Velocity of a straight step by kink-pair nucleation

1. Premises and conventions

An atomic step on a terrace is etched row by row. The x axis runs along the step. The integer h(x,t) counts the rows removed at position x up to time t, with h = 0 at the start. Removal of one complete row moves the step back by the row depth a. The recession velocity v is a times the long-time mean rate at which h grows.

P1. Removal of an atom from an intact stretch of edge leaves two opposite kinks. Such pairs form at random, independent points of x and t, with the rate J per unit length and unit time. J is the same at every point of the step, whatever row is exposed there.

P2. The kinks of a pair run apart, each at the constant speed u. Kinks are points, and a new pair starts with zero separation.

P3. A right kink has the removed part of its row on its left and runs towards +x. A left kink has the removed part on its right and runs towards −x. Across either kink h changes by one.

P4. A right kink and a left kink that meet annihilate. Kinks of the same direction keep their distance, because their speeds are equal.

P5. A long step is represented by a closed line of period C, with h(x + C,t) = h(x,t), in the limit C → ∞. A short segment of length L has two ends that absorb arriving kinks and emit none.

On the closed line, h must return to its value after one period. The number of right kinks therefore equals the number of left kinks. Call this common number N.

2. From kinks to velocity

In a time dt each kink removes a strip of length u dt and depth a. The 2N kinks remove the area 2N a u dt. Division by C dt gives the momentary mean recession velocity, and the long-time average is

v = 2 a u ⟨N⟩ / C.   (1)

What remains is to find ⟨N⟩ in the steady state.

3. The steady state is unique

Consider an interval of duration C/(2u) in which no pair forms. Suppose a kink survived it. Since N is common to both directions, a right kink and a left kink would both have survived. Their separation, measured from the right kink towards +x, was at most C at the start and closed at the relative speed 2u. They would have met within C/(2u), which contradicts their survival. Such a quiet interval thus clears the line of kinks.

Pairs form on the whole line at the rate JC, so an interval of this duration is quiet with probability exp[−JC²/(2u)] > 0. Quiet intervals therefore recur. Take two lines with different initial kinks and the same later nucleation events. After the first quiet interval their kinks coincide. The initial state is forgotten, there is at most one stationary distribution, and time averages equal averages over it.

4. Balance equations

Let X = (x₁,…,x_N) be the positions of the right kinks and Y = (y₁,…,y_N) those of the left kinks. Define f_N(X;Y) so that f_N dx₁…dx_N dy₁…dy_N is the probability that the line carries N kinks of each direction, one in each of the named intervals. Kinks of one direction are interchangeable, so integration over all positions counts each arrangement (N!)² times:

P_N = (1/(N!)²) ∫ f_N dX dY.   (2)

Here P_N is the probability of N pairs.

Pairs about to meet. Let a right kink sit at x = z − s/2 and a left kink at y = z + s/2, with s > 0. They approach each other and meet at z. The Jacobian of (x,y) with respect to (z,s) is

1·(1/2) − (−1/2)·1 = 1,

so dx dy = dz ds. The pairs that meet within dt have 0 < s < 2u dt. Annihilation therefore feeds the arrangement (X;Y) at the rate

2u ∫₀^C f_{N+1}(X, z⁻; Y, z⁺) dz,

where z⁻ and z⁺ denote positions immediately left and right of z.

Away from coincidences of opposite kinks, f_N changes by drift, by loss through nucleation anywhere on the line, and by gain through annihilation:

∂f_N/∂t = −u Σᵢ ∂f_N/∂xᵢ + u Σⱼ ∂f_N/∂yⱼ − JC f_N + 2u ∫₀^C f_{N+1}(X, z⁻; Y, z⁺) dz.   (3)

Pairs just formed. Nucleation in dz during dt has the probability density J f_N dz dt. The new pair has its left kink at z⁻ and its right kink at z⁺. During dt such pairs fill the separations 0 < s < 2u dt. Equating the two counts gives the boundary condition

2u f_{N+1}(X, z⁺; Y, z⁻) = J f_N(X;Y).   (4)

Equations (3) and (4) contain all processes of P1 to P4.

5. Stationary solution

Try a density that does not depend on the positions:

f_N = A qᴺ.

The drift terms of (3) vanish. The remaining terms give

−JC A qᴺ + 2uC A qᴺ⁺¹ = 0, hence q = J/(2u).

Condition (4) gives 2u A qᴺ⁺¹ = J A qᴺ, which is the same value of q. Both equations are satisfied for every N. By section 3 this is the stationary distribution.

At given N the positions are thus independent and uniform. No assumption about missing correlations between kinks was made; their absence is a result.

6. Mean number of kinks

The integral in (2) runs over 2N positions, each of range C. With z now denoting the pure number z = C √q,

P_N = A z²ᴺ / (N!)².

The modified Bessel functions have the series

Iₙ(2z) = Σ_{M≥0} z²ᴹ⁺ⁿ / [M! (M+n)!].

Normalisation gives 1/A = I₀(2z), which is finite. For the mean, use N/(N!)² = 1/[N! (N−1)!] and set N = M + 1:

Σ_{N≥1} N z²ᴺ/(N!)² = z Σ_{M≥0} z²ᴹ⁺¹/[M! (M+1)!] = z I₁(2z).

Therefore

⟨N⟩ = z I₁(2z) / I₀(2z).   (5)

Insert (5) in (1), with z/C = √q = √(J/(2u)). The prefactor is 2au √(J/(2u)) = a √(2Ju). Writing w = 2z = C √(2J/u),

v_C = a √(2Ju) · I₁(w)/I₀(w).   (6)

This holds for a closed step of any length C under P1 to P4.

7. The long step

For w → ∞ both Bessel functions have the leading form eʷ/√(2πw), so their ratio tends to 1. Hence

v = a √(2Ju).   (7)

The density of kinks of each direction follows from (5):

ρ = ⟨N⟩/C → √(J/(2u)).

Consistency of rates: pairs form at the rate J per unit length. They annihilate at the rate 2uρ² = J per unit length. The factor 2 is the relative speed of opposite kinks in units of u.

Mean life of a kink: in the steady state the density equals the formation rate times the mean life τ. Thus

τ = ρ/J = 1/√(2Ju), and v = a/τ.

The long step loses on average one row per mean kink life.

Mean run of a kink: ℓ = uτ = √(u/(2J)). The density of all kinks is 2ρ, so their mean spacing is 1/(2ρ) = √(u/(2J)), the same length.

8. Check by counting nuclei

For small w the series give I₁(w)/I₀(w) → w/2, and (6) becomes

v_C → a √(2Ju) · (C/2) √(2J/u) = a J C.

In this limit one nucleus removes one row of the closed step.

The next order tests the factor in q independently. The mean number of nuclei spent per row is the nucleation rate JC divided by the row rate v_C/a:

JC a/v_C = (w/2) I₀(w)/I₁(w) = 1 + w²/8 + … = 1 + JC²/(4u) + ….

Now count directly. At a time y after the first nucleus of a row, the length C − 2uy of that row is still present. To first order in J, the mean number of further nuclei in the row is

J ∫₀^{C/(2u)} (C − 2uy) dy = JC²/(4u).

Overlap with an unfinished earlier row has a probability of order J and changes this count at order J². The two results agree.

9. The short open segment

Let R(t) be the number of rows opened by time t on a segment 0 ≤ x ≤ L. Let row k be opened by its first nucleus at position x₀ and time t_k.

Step 1: spreading. The cleared part of row k around x₀ is bounded on the right by a right kink or by the end of the segment. A merger with another cleared part moves this boundary farther right. The left side behaves likewise. At time t_k + y the row is therefore gone at least wherever |x − x₀| ≤ uy. It is completely gone by t_k + L/u. It follows that

R(t − L/u) ≤ h(x,t) ≤ R(t) for t ≥ L/u,

so v equals a times the long-time mean rate at which rows are opened.

Step 2: upper bound. Each opened row needs at least one nucleus. The mean number of nuclei by time t is JLt. Thus ⟨R(t)⟩ ≤ JLt, and v ≤ aJL.

Step 3: further nuclei in the same row. They must fall where the row is still present. On the left of x₀ at most the length x₀ − uy is present, until y = x₀/u. On the right at most L − x₀ − uy is present, until y = (L − x₀)/u. Nucleation after t_k is independent of what happened before, so the mean number of further nuclei is at most

J [x₀² + (L − x₀)²]/(2u) = J [L² − 2x₀(L − x₀)]/(2u) ≤ JL²/(2u).

Call this last bound m = JL²/(2u).

Step 4: lower bound. A row receives on average at most 1 + m nuclei. Whether row k has been opened by time t is settled at t_k, so the bound may be summed over all opened rows:

JLt ≤ (1 + m) ⟨R(t)⟩.

Together with step 2,

aJL/(1 + m) ≤ v ≤ aJL, with m = JL²/(2u).   (8)

For L ≪ √(u/J) the number m tends to zero and both bounds coincide:

v = a J L.   (9)

The kink speed has dropped out. A row is finished before another nucleus is likely to form, and the waiting time 1/(JL) for a nucleus sets the rate.

10. Consequences

Crossover length. The expressions (7) and (9) are equal at

L* = √(2u/J).

This is the intersection of the two limiting laws.

Response to the rates. Doubling J multiplies the velocity of a long step by √2 and that of a short segment by 2. Doubling u multiplies the velocity of a long step by √2 and leaves (9) unchanged.

Activation energies. Suppose J = J₀ exp(−E_J/k_BT) and u = u₀ exp(−E_u/k_BT), with constant prefactors and constant a. Define the apparent activation energy as E = −d ln v/d(1/k_BT). Then

long step: E = (E_J + E_u)/2,
short segment: E = E_J.

The square root in (7) halves both energies. In (9) the nucleation energy enters in full.

11. Numerical illustration

Take a model of a dihydride step on Si(111) in 40 % NH₄F. A dihydride step is one whose edge silicon atoms each carry two hydrogen atoms. The assumed model parameters are

row depth a = 0.33 nm,
kink speed u = 4 nm/s,
pair rate J = 0.001 nm⁻¹ s⁻¹.

The results belong to this model.

Long step. Equation (7) gives

v = a √(2Ju) = 0.0295 nm/s.

The mean kink life is τ = 11.2 s, and the mean spacing of kinks is 44.7 nm. For a closed step of period C = 5000 nm, equation (6) gives I₁(w)/I₀(w) = 0.9955 and v_C = 0.0294 nm/s.

The velocity of a closed step first grows in proportion to its period C and then levels off at the long-step value. The two limiting laws cross at C = √(2u/J) = 89.4 nm, where the full result (6) is 0.698 times their common value. Plotted is v_C against C, together with aJC and a√(2Ju), for fixed a = 0.33 nm, u = 4 nm/s and J = 0.001 nm⁻¹ s⁻¹.

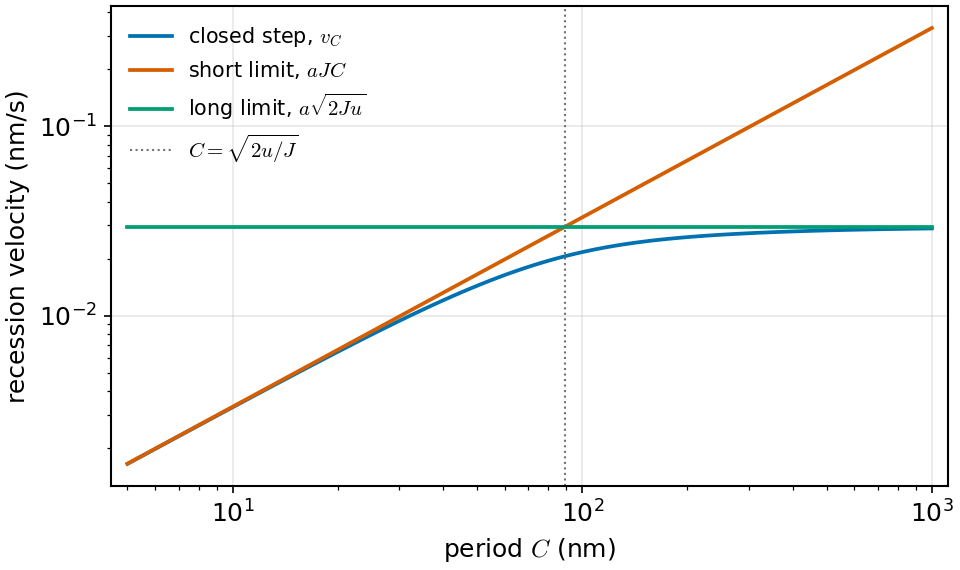

Short segment. The comparison length is √(u/J) = 63.2 nm. Take a segment of length L = 6 nm between absorbing ends. Equation (9) gives

v = a J L = 0.00198 nm/s.

Here m = 0.00450, so by (8) the velocity lies between 0.001971 nm/s and 0.001980 nm/s. The long step recedes 14.9 times as fast as the value aJL for this segment.